\section{Dimensional scaling of average wirelength in Rent circuits}

\subsection{Result and premises}

Let $G$ gates occupy the sites of a $d$-dimensional cubic grid, one gate per site, and let $\bar\ell_d$ be the mean Manhattan length of the connections between them, in units of the grid pitch. For a circuit with Rent exponent $p$ placed hierarchically, define
\begin{equation}
\theta_d = p-1+\frac1d .
\label{eq:theta}
\end{equation}
As $G\to\infty$, the mean length obeys
\begin{equation}
\bar\ell_d \sim
\begin{cases}
\text{constant}\times G^{\theta_d}, & p>1-1/d,\\
\text{constant}\times \log G, & p=1-1/d,\\
\text{constant}, & p<1-1/d .
\end{cases}
\label{eq:claim}
\end{equation}
The constants depend on $p$ and $d$ and are derived below. The symbol $\sim$ means that the ratio of the two sides tends to one. The premises are as follows.

\begin{enumerate}
\item \textbf{Grid and hierarchy.} The array has side $2^H$ with integer $H\ge1$, so that $G=2^{dH}$. It is a block of level $H$. Each block of level $h\ge1$ has side $2^h$ and is cut at the middle of every axis into $2^d$ sub-blocks of level $h-1$. A block of level 0 is a single gate.
\item \textbf{Two-ended connections.} Every connection has two ends. Both lie on gates of the array, or one lies on a gate and the other outside the array. The terminals of a block are the connections that have exactly one end in it.
\item \textbf{Rent's rule.} At every level, the number of terminals averaged over the blocks of that level is
\begin{equation}
T(g)=k\,g^{p},\qquad 0<p<1,
\label{eq:rent}
\end{equation}
where $g=2^{dh}$ is the number of gates in a block and $k>0$ is the mean number of connections per gate.
\item \textbf{Position of the ends.} A connection belongs to level $h$ if the smallest block that contains both its ends has level $h$. The mean length of the connections of level $h$ equals the mean distance over all pairs of sites that lie in different sub-blocks of one level-$h$ block.
\end{enumerate}

Connections that leave the array are not counted in $\bar\ell_d$. The grid pitch is the same along every axis.

\subsection{Number of connections at each level}

Take one block of level $h$ and add up the terminals of its $2^d$ sub-blocks. A connection between two different sub-blocks is counted twice. A connection from a sub-block to the outside of the parent block is counted once, and it is also one terminal of the parent. A connection inside a single sub-block is not counted. The sum over the sub-blocks minus the terminals of the parent is therefore twice the number of level-$h$ connections in the parent.

There are $G/2^{dh}$ blocks of level $h$. Averaging with Eq.~\eqref{eq:rent} gives the number $n_h$ of level-$h$ connections in the whole array:
\begin{equation}
n_h=\frac12\,\frac{G}{2^{dh}}
\left[2^d\,k\,2^{dp(h-1)}-k\,2^{dph}\right].
\label{eq:nh0}
\end{equation}
With the abbreviation
\begin{equation}
q=2^{-d(1-p)},\qquad 0<q<1,
\label{eq:q}
\end{equation}
the first term in the bracket, multiplied by $2^{-dh}$, is $k\,2^{-d(1-p)(h-1)}=k\,q^{h-1}$. The second becomes $k\,q^{h}$. Hence
\begin{equation}
n_h=\frac{kG}{2}\left(q^{h-1}-q^{h}\right)
=\frac{kG}{2}(1-q)\,q^{h-1}.
\label{eq:nh}
\end{equation}
The sum over levels telescopes. Since $q^H=G^{-(1-p)}$,
\begin{equation}
\sum_{h=1}^{H}n_h=\frac{kG}{2}\left(1-q^H\right)
=\frac{k}{2}\left(G-G^{p}\right).
\label{eq:ntot}
\end{equation}
This agrees with a direct count: the gates carry $kG$ connection ends, $kG^p$ of them belong to connections that leave the array, and the others form pairs. The total in Eq.~\eqref{eq:ntot} does not depend on $d$. At equal $G$, $k$ and $p$, the ratio of mean lengths in two and three dimensions is thus also the ratio of total lengths.

\subsection{Mean length at each level}

Let $s=2^{h-1}$ be the side of a sub-block. The Manhattan distance is a sum over the $d$ axes, so it suffices to average the coordinate difference along one axis. Two cases occur.

\emph{Same half.} Both coordinates are drawn independently and uniformly from the same $s$ consecutive integers. A difference of magnitude $u\ge1$ occurs in $2(s-u)$ of the $s^2$ ordered pairs. The mean is
\begin{equation}
\frac{2}{s^2}\sum_{u=1}^{s-1}u(s-u)
=\frac{2}{s^2}\,\frac{s(s^2-1)}{6}
=\frac{s^2-1}{3s}.
\label{eq:same}
\end{equation}

\emph{Different halves.} The coordinates are $i$ and $s+j$ with $i$ and $j$ uniform on $1,\dots,s$. The difference $s+j-i$ is positive, and its mean is $s$, because $i$ and $j$ have equal means.

It remains to weight the two cases. For an ordered pair of sub-blocks, record for each axis whether the halves differ. Each of the $2^d$ patterns arises from the same number of ordered pairs. The pattern with no difference is excluded, since the sub-blocks are distinct. Of the remaining $2^d-1$ patterns, $2^{d-1}$ have different halves on a chosen axis and $2^{d-1}-1$ have the same half there. The mean length at level $h$ is therefore
\begin{equation}
\lambda_h=\frac{d}{2^d-1}\left[2^{d-1}s+\left(2^{d-1}-1\right)\frac{s^2-1}{3s}\right].
\label{eq:lam0}
\end{equation}
Collecting the terms in $s$ and $1/s$ gives
\begin{equation}
\lambda_h=A_d\,2^{h-1}-C_d\,2^{-(h-1)},
\label{eq:lam}
\end{equation}
with
\begin{equation}
A_d=\frac{d\,(2^{d+1}-1)}{3(2^d-1)},\qquad
C_d=\frac{d\,(2^{d-1}-1)}{3(2^d-1)} .
\label{eq:AC}
\end{equation}
For the two cases compared below,
\begin{equation}
A_2=\frac{14}{9},\quad C_2=\frac29,\qquad
A_3=\frac{15}{7},\quad C_3=\frac37 .
\label{eq:AC23}
\end{equation}

\subsection{Mean length of the whole circuit}

The mean over all internal connections is $\sum_h n_h\lambda_h/\sum_h n_h$. By Eq.~\eqref{eq:nh} the factor $kG(1-q)/2$ cancels, and with it the Rent coefficient $k$. Define the finite geometric sum
\begin{equation}
S_H(x)=\sum_{j=0}^{H-1}x^j=
\begin{cases}
\dfrac{1-x^H}{1-x}, & x\ne1,\\
H, & x=1 .
\end{cases}
\label{eq:S}
\end{equation}
Setting $j=h-1$ in Eq.~\eqref{eq:lam} and multiplying by $q^j$ produces the powers $(2q)^j$ and $(q/2)^j$, so that
\begin{equation}
\bar\ell_d=\frac{A_d\,S_H(2q)-C_d\,S_H(q/2)}{S_H(q)} .
\label{eq:mean}
\end{equation}
This expression holds for every $H\ge1$ under the stated premises.

\subsection{The three regimes}

Since $0<q<1$, two of the three sums converge as $H\to\infty$:
\begin{equation}
S_H(q)\to\frac{1}{1-q},\qquad
S_H(q/2)\to\frac{1}{1-q/2}.
\label{eq:conv}
\end{equation}
The growth of $\bar\ell_d$ is thus decided by $S_H(2q)$. Its argument compares the doubling of length per level with the decrease of the number of connections per level. From Eqs.~\eqref{eq:theta} and \eqref{eq:q},
\begin{equation}
2q=2^{1-d(1-p)}=2^{d\theta_d},\qquad (2q)^H=G^{\theta_d}.
\label{eq:twoq}
\end{equation}

\emph{Case $p>1-1/d$.} Here $\theta_d>0$ and $2q>1$, so $S_H(2q)=(G^{\theta_d}-1)/(2q-1)$ diverges. Division of Eq.~\eqref{eq:mean} by $G^{\theta_d}$ removes the bounded term with $C_d$ in the limit and leaves
\begin{equation}
\bar\ell_d\sim D_d\,G^{\,p-1+1/d},\qquad
D_d=A_d\,\frac{1-q}{2q-1}.
\label{eq:power}
\end{equation}

\emph{Case $p=1-1/d$.} Here $2q=1$, and each level contributes the same leading amount to the total length. Then $S_H(2q)=H=(\log_2G)/d$ and $1-q=1/2$, so that
\begin{equation}
\bar\ell_d\sim\frac{A_d}{2d}\,\log_2 G .
\label{eq:log}
\end{equation}

\emph{Case $p<1-1/d$.} Here $2q<1$, and all three sums converge:
\begin{equation}
\bar\ell_d\to\bar\ell_d^{\,\infty}
=(1-q)\left[\frac{A_d}{1-2q}-\frac{C_d}{1-q/2}\right].
\label{eq:sat}
\end{equation}
The limit is at least one pitch, because two different sites are at least one pitch apart. Equations~\eqref{eq:power}--\eqref{eq:sat} prove Eq.~\eqref{eq:claim}.

The mean length $\bar\ell_2$ of Eq.~\eqref{eq:mean} is plotted against $G$ for a square array, $d=2$, with one Rent exponent from each regime; the curves interpolate between the integer levels $H$. On the logarithmic axis of $G$, the critical case $p=1/2$ approaches a straight line, while the curve for $p=2/3$ bends upwards and the one for $p=1/3$ flattens towards its limit.

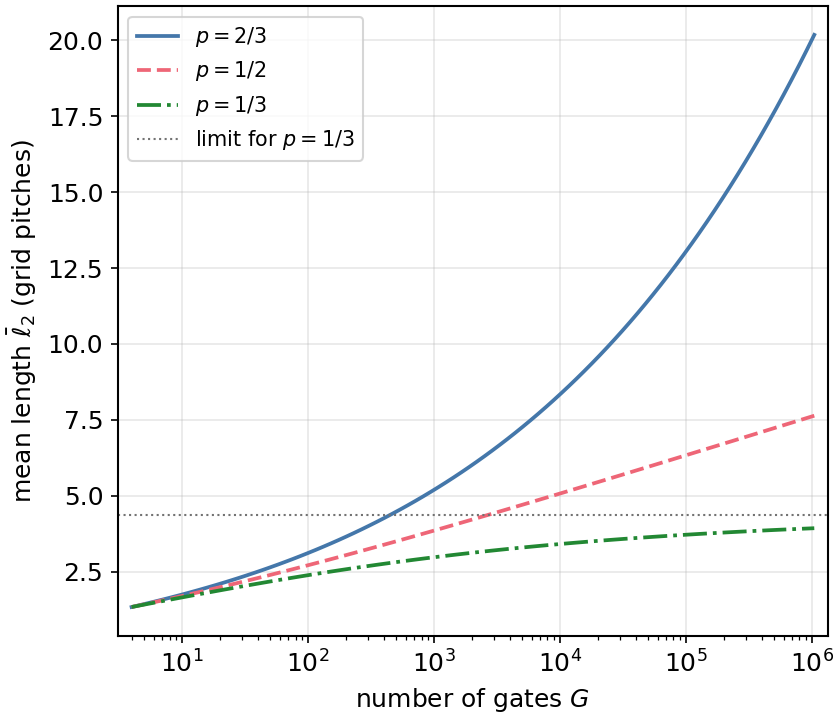

\subsection{Gain of three dimensions over two}

Compare the same $G$, $k$ and $p$ on a square array and on a cubic stack. Both hierarchies fit when $G=2^{6m}$ with integer $m\ge1$. The square then has $H=3m$ levels and the cube has $H=2m$. The tiers are isotropic in the sense that the tier-to-tier pitch equals the lateral pitch and the number of tiers, $G^{1/3}$, equals the number of gates along a lateral edge. Define the gain
\begin{equation}
\mathcal R(G)=\frac{\bar\ell_2}{\bar\ell_3}.
\label{eq:gain}
\end{equation}
The critical exponents are $1/2$ for the square and $2/3$ for the cube. If $p>2/3$, both lengths follow Eq.~\eqref{eq:power}, and the Rent exponent cancels from the power of $G$:
\begin{equation}
\mathcal R\sim\frac{D_2}{D_3}\,
G^{(p-1/2)-(p-2/3)}=\frac{D_2}{D_3}\,G^{1/6}.
\label{eq:sixth}
\end{equation}
The coefficients $D_2$ and $D_3$ are evaluated with their own values of $q$, namely $2^{-2(1-p)}$ and $2^{-3(1-p)}$. For smaller $p$, the matching regimes of Eq.~\eqref{eq:claim} give, up to factors independent of $G$,
\begin{equation}
\mathcal R\propto
\begin{cases}
G^{1/6}/\log G, & p=2/3,\\
G^{\,p-1/2}, & 1/2<p<2/3,\\
\log G, & p=1/2,\\
1, & p<1/2,
\end{cases}
\label{eq:gaincases}
\end{equation}
in the limit of large $G$. The growth as $G^{1/6}$ therefore requires $p>2/3$. It also refers to a sequence of stacks in which the number of tiers increases as $G^{1/3}$.

\subsection{Illustration: a mesh-like accelerator}

Consider a model accelerator in which each gate of the derivation is one processing element, with Rent exponent $p=0.5$. This exponent is that of a planar nearest-neighbour mesh: a square block of $n\times n$ elements inside the mesh is crossed by $4n$ links, so that $T=4g^{1/2}$ with $g=n^2$. The model takes over this exponent and places the connection ends according to premise~4. A planar mesh laid out in its own order has links of length one and does not satisfy premise~4, so the lengths below belong to the hierarchical model and not to that layout.

In two dimensions, $p=1/2$ is the critical case with $q=1/2$. The sums in Eq.~\eqref{eq:mean} are
\begin{equation}
S_H(1)=H,\quad
S_H(1/4)=\frac43\left(1-4^{-H}\right),\quad
S_H(1/2)=2\left(1-2^{-H}\right).
\label{eq:sums2}
\end{equation}
With $1-4^{-H}=(1-2^{-H})(1+2^{-H})$ and the coefficients of Eq.~\eqref{eq:AC23},
\begin{equation}
\bar\ell_2=\frac{7H}{9\left(1-2^{-H}\right)}
-\frac{4}{27}\left(1+2^{-H}\right).
\label{eq:l2}
\end{equation}
For $H=1$ this gives $4/3$. That is the mean distance between different sites of a $2\times2$ array, where each site has two others at distance one and a third at distance two.

In three dimensions, $p=1/2$ lies below the critical value, with $q=2^{-3/2}$. Equation~\eqref{eq:mean} becomes
\begin{equation}
\bar\ell_3=\frac{1-q}{1-q^H}
\left[\frac{15}{7}\,\frac{1-(2q)^H}{1-2q}
-\frac37\,\frac{1-(q/2)^H}{1-q/2}\right].
\label{eq:l3}
\end{equation}

Take $m=2$, that is, $G=4096$ processing elements. The planar version is a square with 64 elements along each edge and $H=6$. The stacked version has 16 tiers, each with 16 elements along each edge, and $H=4$. The pitch is assumed to be 50~$\mu$m along all three axes. Equations~\eqref{eq:l2} and \eqref{eq:l3} give
\begin{align}
\bar\ell_2&=4.59\ \text{pitches}, &
\bar\ell_2\,a&=230\ \mu\text{m},
\label{eq:num2}\\
\bar\ell_3&=3.26\ \text{pitches}, &
\bar\ell_3\,a&=163\ \mu\text{m},
\label{eq:num3}
\end{align}
where $a$ is the pitch. The gain is
\begin{equation}
\mathcal R=\frac{\bar\ell_2}{\bar\ell_3}=1.41.
\label{eq:numgain}
\end{equation}
By Eq.~\eqref{eq:ntot}, the total wirelength is reduced by the same factor.

For larger arrays of the same kind, the stacked length tends to the limit of Eq.~\eqref{eq:sat}, $\bar\ell_3^{\,\infty}=4.39$ pitches. The planar length follows Eq.~\eqref{eq:log},
\begin{equation}
\bar\ell_2\sim\frac{7}{18}\log_2G .
\label{eq:l2log}
\end{equation}
An increase of $G$ by the factor $2^6$ adds three levels to the square. In the limit of large $G$ it lengthens the mean planar connection by $7/3$ pitches and raises the gain by $(7/3)/\bar\ell_3^{\,\infty}=0.531$. At $p=1/2$ the benefit of isotropic stacking thus grows by equal steps for equal factors in $G$, which is the logarithmic case of Eq.~\eqref{eq:gaincases}.